# Why does the RPA correlation energy converge as the inverse cube of the auxiliary plane-wave cutoff?

I am computing RPA correlation energies for the valence electrons of a silicon-like crystal. The pair densities $\psi_i^*\psi_a$ are expanded in auxiliary plane waves, with cutoffs between 150 and 300 eV. How does the energy missing beyond the cutoff depend on the cutoff, and what is the prefactor? Does the same law hold for MP2, where second-order exchange is included?

---

## Answer

Let $G_c$ be the cutoff wave vector and $n(\mathbf r)$ the electron density. To leading order in $1/G_c$,

$$E_c^{\rm RPA}(\infty)-E_c^{\rm RPA}(G_c)=-\frac{4E_h}{3G_c^3}\int n^2\,d^3r .$$

For a closed shell, MP2 has half this tail. Both tails scale as $E_{\rm cut}^{-3/2}$, or as one over the number of auxiliary plane waves. The derivation follows.

### Premises and conventions

1. The crystal is an insulator in a Born–von Kármán volume $V$, with $V\to\infty$ at fixed density. $\mathbf Q=\mathbf q+\mathbf G$ runs over all wave vectors allowed by $V$, and the auxiliary basis keeps $|\mathbf Q|\le G_c$. The term $\mathbf Q=0$ is left out at every cutoff.
2. Indices $i,j$ label occupied and $a,b$ unoccupied spin orbitals of a real, spin-diagonal mean-field Hamiltonian. The unoccupied set is complete and stays fixed while $G_c$ varies.
3. There is a wave vector $\kappa$ such that the Hamiltonian does not couple plane waves with $|\mathbf k|\le\kappa$ to those with $|\mathbf k|>\kappa$. The occupied orbitals lie in the first space. In the second space the Hamiltonian is the kinetic energy $\hbar^2k^2/2m$. This premise describes smooth pseudo-orbitals and free-electron-like high virtual states.
4. $G_c\gg\kappa$, and the leading power of $1/G_c$ is sought.

With $e^2/4\pi\varepsilon_0=E_ha_0$ and $\hbar^2/m=E_ha_0^2$, the Coulomb interaction and the free-electron energy are

$$v(Q)=\frac{4\pi E_ha_0}{Q^2},\qquad \Delta_Q=\frac{E_ha_0^2Q^2}{2}.$$

Define $\Delta_{ia}=\varepsilon_a-\varepsilon_i$, $\rho_{ia}(\mathbf Q)=\int\psi_i^*e^{-i\mathbf Q\cdot\mathbf r}\psi_a$ (including the spin sum) and $n(\mathbf K)=\int n\,e^{-i\mathbf K\cdot\mathbf r}d^3r$. At imaginary frequency, with $u=\hbar\omega$, the independent-particle response is

$$\chi_{\mathbf{QQ}'}(iu)=-\frac1V\sum_{ia}\frac{2\Delta_{ia}}{\Delta_{ia}^2+u^2}\,\rho_{ia}(\mathbf Q)\rho_{ia}(\mathbf Q')^* .$$

With $X_{\mathbf{QQ}'}=v(Q)^{1/2}\chi_{\mathbf{QQ}'}v(Q')^{1/2}$, the RPA correlation energy is

$$E_c=\int_0^\infty\frac{du}{2\pi}\,{\rm Tr}\left[\ln(1-X)+X\right].$$

### Step 1: the response at large Q

Take $|\mathbf Q|>2\kappa$. The function $e^{i\mathbf Q\cdot\mathbf r}\psi_i$ contains plane waves $\mathbf Q+\mathbf k$ with $|\mathbf k|\le\kappa$. All of them are longer than $\kappa$, so they are unoccupied free-electron states. Therefore $\rho_{ia}(\mathbf Q)$ vanishes unless $a$ is a plane wave within $\kappa$ of $\mathbf Q$.

The projector on the unoccupied states leaves $e^{i\mathbf Q\cdot\mathbf r}\psi_i$ unchanged, which gives

$$\sum_a\rho_{ia}(\mathbf Q)\rho_{ia}(\mathbf Q')^*=\int|\psi_i|^2e^{-i(\mathbf Q-\mathbf Q')\cdot\mathbf r}d^3r .$$

Summed over $i$, the right side is $n(\mathbf Q-\mathbf Q')$.

The excitation energies in this sum are $\Delta_{ia}=\Delta_Q[1+O(1/Q)]$, because $|\mathbf k_a-\mathbf Q|\le\kappa$ and $\varepsilon_i$ is fixed. Define

$$F_Q(u)=\frac{2\Delta_Q}{\Delta_Q^2+u^2}.$$

Its logarithmic derivative with respect to $\Delta_Q$, $1-2\Delta_Q^2/(\Delta_Q^2+u^2)$, lies between $-1$ and $1$. Replacing $\Delta_{ia}$ by $\Delta_Q$ thus makes a relative error $O(1/Q)$ in each weight, uniformly in $u$. By the Cauchy–Schwarz inequality, $\sum_a|\rho_{ia}(\mathbf Q)\rho_{ia}(\mathbf Q')^*|\le1$ for each $i$. Since the mean density is fixed,

$$\chi_{\mathbf{QQ}'}(iu)=-F_Q(u)\left[\frac{n(\mathbf Q-\mathbf Q')}{V}+O(1/Q)\right].$$

Both sides vanish unless $\mathbf Q-\mathbf Q'$ is a reciprocal lattice vector no longer than $2\kappa$. Each $\mathbf Q$ therefore couples to a finite number of $\mathbf Q'$, independent of $V$.

### Step 2: what the cutoff removes from the full RPA

Split the wave vectors into $A$ (kept, $|\mathbf Q|\le G_c$) and $B$ (discarded, $|\mathbf Q|>G_c$). The block formula for determinants gives

$$\det(1-X)=\det(1-X_{AA})\det(1+Y),$$

$$Y=-X_{BB}-S,\qquad S=X_{BA}(1-X_{AA})^{-1}X_{AB}.$$

Using $\ln\det={\rm Tr}\ln$, the positive tail $T=E_c(G_c)-E_c(\infty)$ is

$$T=\int_0^\infty\frac{du}{2\pi}\,{\rm Tr}\left[Y-\ln(1+Y)+S\right].$$

The matrix $-X$ is positive semidefinite, because it is a sum of terms $\rho\rho^*$ with positive weights. Two consequences follow.

- $(1-X_{AA})^{-1}\le1$, so $0\le{\rm Tr}\,S\le{\rm Tr}\,X_{BA}X_{AB}$.
- $(1+Y)^{-1}$ is the $BB$ block of $(1-X)^{-1}\le1$, so $Y\ge0$. For each eigenvalue $y$ of $Y$, $y^2/2-y^3/3\le y-\ln(1+y)\le y^2/2$.

Now count powers. An element of $X$ near or beyond the cutoff is of order $v(Q)F_Q$, and $\int F_Q^2du$ is of order $Q^{-2}$. Each $\mathbf Q$ then contributes order $Q^{-6}$ to the quadratic term.

- **Bulk of $B$:** summing $Q^{-6}$ over all $|\mathbf Q|>G_c$ gives order $VG_c^{-3}$.
- **Coupling between $A$ and $B$:** $X_{AB}$ connects vectors within $2\kappa$ of the cutoff sphere. Their number is of order $VG_c^2$, so ${\rm Tr}\,S$ gives at most order $VG_c^{-4}$.
- **Cubic term:** $v^3\int F_Q^3du$ is of order $Q^{-10}$, which sums to $VG_c^{-7}$.

Replacing $Y^2$ by $X_{BB}^2$ changes terms containing $S$, which are smaller than the second item. The leading tail of the full RPA is therefore its second-order direct term:

$$T=\frac1{4\pi}\int_0^\infty du\,{\rm Tr}\,X_{BB}^2+O(VG_c^{-4}).$$

### Step 3: evaluating the trace

Since $|\mathbf Q-\mathbf Q'|\le2\kappa$, $v(Q')$ may be replaced by $v(Q)$ at leading order. Extending the sum over $\mathbf Q'$ to all vectors adds another surface term of order $VG_c^{-4}$. Insert Step 1:

$$T=\frac1{4\pi}\sum_{|\mathbf Q|>G_c}v(Q)^2\int_0^\infty F_Q(u)^2du\;\frac1{V^2}\sum_{\mathbf Q'}|n(\mathbf Q-\mathbf Q')|^2 .$$

The two inner operations are

$$\int_0^\infty\frac{4\Delta_Q^2}{(\Delta_Q^2+u^2)^2}\,du=\frac{\pi}{\Delta_Q},\qquad \sum_{\mathbf K}|n(\mathbf K)|^2=V\int n^2d^3r .$$

The second is Parseval's theorem. With $\sum_{\mathbf Q}\to V\int d^3Q/(2\pi)^3$,

$$T=\frac14\int n^2d^3r\int_{G_c}^\infty\frac{4\pi Q^2dQ}{(2\pi)^3}\,\frac{16\pi^2E_h^2a_0^2}{Q^4}\,\frac{2}{E_ha_0^2Q^2}.$$

The factors combine to $4E_h\int n^2d^3r\int_{G_c}^\infty dQ/Q^4$, so

$$\boxed{T_{\rm RPA}=\frac{4E_h}{3G_c^3}\int n^2\,d^3r}$$

Since $T=E_c(G_c)-E_c(\infty)$, the truncated energy approaches its limit from above at leading order.

### Step 4: cutoff energy and number of plane waves

With $E_{\rm cut}=\hbar^2G_c^2/2m$,

$$T_{\rm RPA}=\frac43E_ha_0^3\left(\frac{E_h}{2E_{\rm cut}}\right)^{3/2}\int n^2\,d^3r .$$

For a primitive cell of volume $\Omega$ there are $V/\Omega$ vectors $\mathbf q$. The cutoff sphere contains $VG_c^3/6\pi^2$ vectors $\mathbf Q$, so the mean number per $\mathbf q$ is $N_{\rm pw}=\Omega G_c^3/6\pi^2$. The tail per cell becomes

$$T_{\rm cell}=\frac{2\Omega E_h}{9\pi^2N_{\rm pw}}\int_\Omega n^2\,d^3r .$$

### Step 5: MP2 and second-order exchange

Take the MP2 energy as the sum over double excitations,

$$E^{(2)}=-\frac12\sum_{ijab}\frac{|\langle ij|ab\rangle|^2-{\rm Re}\,\langle ij|ab\rangle^*\langle ij|ba\rangle}{\Delta_{ia}+\Delta_{jb}},$$

$$\langle ij|ab\rangle=\frac1V\sum_{|\mathbf Q|\le G_c}v(Q)\,\rho_{ia}(-\mathbf Q)\rho_{jb}(\mathbf Q).$$

By Step 1, a transfer $|\mathbf Q|>G_c$ requires both virtual states to be plane waves. Call their wave vectors $\mathbf p$ and $\mathbf s$. The conditions $|\mathbf p+\mathbf Q|\le\kappa$ and $|\mathbf s-\mathbf Q|\le\kappa$ imply $|\mathbf p+\mathbf s|\le2\kappa$. At leading order $v(Q)$ can then be replaced by $v(p)$ and taken out of the sum. With $\varphi_i$ the spatial part of $\psi_i$, completeness of the plane waves turns the discarded integral into

$$\langle ij|ab\rangle\to\frac{v(p)}V M_{ij}(\mathbf p+\mathbf s)\,\delta_{\sigma_i\sigma_a}\delta_{\sigma_j\sigma_b},$$

$$M_{ij}(\mathbf P)=\int\varphi_i^*\varphi_j^*e^{i\mathbf P\cdot\mathbf r}d^3r .$$

Exchanging $a$ and $b$ leaves $\mathbf p+\mathbf s$ unchanged, and $v(s)=v(p)$ at leading order. The exchange product therefore equals the direct one when all four spins agree, and it vanishes otherwise. It cancels the direct terms of parallel-spin pairs. Pairs of virtual states whose transfers straddle the cutoff lie in a surface shell and enter at order $VG_c^{-4}$, as before.

Parseval's theorem gives $\sum_{\mathbf P}|M_{ij}(\mathbf P)|^2=V\int|\varphi_i|^2|\varphi_j|^2d^3r$. The energy denominator tends to $2\Delta_p=E_ha_0^2p^2$. Hence

$$T_{\rm MP2}=\frac12\int_{p>G_c}\frac{d^3p}{(2\pi)^3}\frac{v(p)^2}{E_ha_0^2p^2}\int\left[n^2-n_\uparrow^2-n_\downarrow^2\right]d^3r .$$

The momentum factor, including the $1/2$, is $4E_h/3G_c^3$. Without the two subtracted terms, this reproduces the direct result of Step 3. With them, $n^2-n_\uparrow^2-n_\downarrow^2=2n_\uparrow n_\downarrow$, so

$$T_{\rm MP2}=\frac{8E_h}{3G_c^3}\int n_\uparrow n_\downarrow\,d^3r .$$

For a closed shell $n_\uparrow=n_\downarrow=n/2$, and

$$\boxed{T_{\rm MP2}=\frac{2E_h}{3G_c^3}\int n^2\,d^3r=\frac12T_{\rm RPA}}$$

### Numerical illustration: a silicon-like valence density

Consider a model crystal of diamond structure with an assumed cubic lattice constant $a=$ 5.4 Å and an assumed 8 valence electrons per primitive cell. The cell volume is $\Omega=a^3/4=$ 39.4 Å³, and the mean density is $\bar n=$ 0.203 Å⁻³.

The model density keeps the uniform component and the eight $\{111\}$ components:

$$n(\mathbf r)=\bar n\left[1+2g\left(-\cos\mathbf K_0\cdot\mathbf r+\sum_{j=1}^3\cos\mathbf K_j\cdot\mathbf r\right)\right].$$

Here $\mathbf K_1,\mathbf K_2,\mathbf K_3$ are $(2\pi/a)$ times $(-1,1,1)$, $(1,-1,1)$ and $(1,1,-1)$, and $\mathbf K_0$ is their sum. The assumed relative amplitude is $g=$ 0.12. Since $8g<1$, the density is positive everywhere. Parseval's theorem gives

$$\int_\Omega n^2d^3r=\bar n^2\Omega\,(1+8g^2),$$

which equals 1.81 Å⁻³. The leading-order tails per primitive cell are:

| $E_{\rm cut}$ (eV) | $G_c$ (Å⁻¹) | $N_{\rm pw}$ | RPA tail $T$ (eV) | MP2 tail $T$ (eV) |
|---|---|---|---|---|
| 150 | 6.27 | 164 | 0.266 | 0.133 |
| 300 | 8.87 | 464 | 0.0941 | 0.0471 |

Doubling the cutoff energy divides each tail by $2^{3/2}=$ 2.83. At leading order, the model's RPA correlation energy falls by 0.172 eV per cell between the two cutoffs, and a further 0.0941 eV remains beyond the higher one.

The leading-order tail $T$ per primitive cell is plotted against the cutoff energy for the model density, with $a=$ 5.4 Å, 8 valence electrons per cell and $g=$ 0.12 held fixed. On logarithmic axes RPA and MP2 give parallel straight lines of slope $-3/2$, with the MP2 tail half the RPA tail at every cutoff.

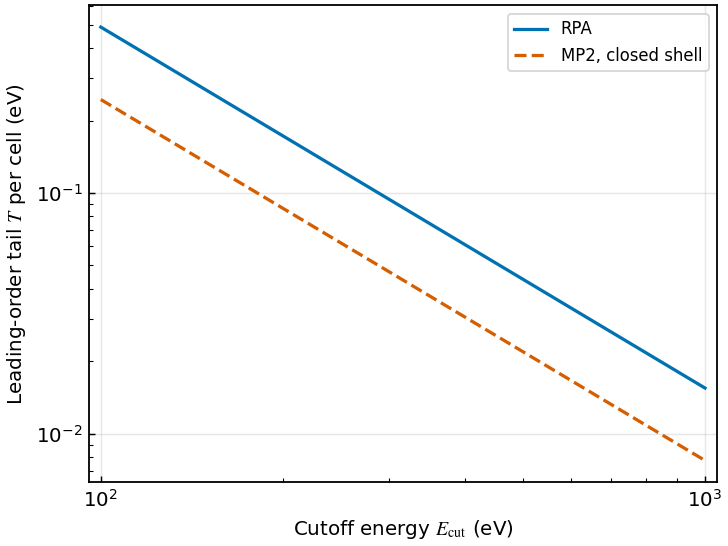

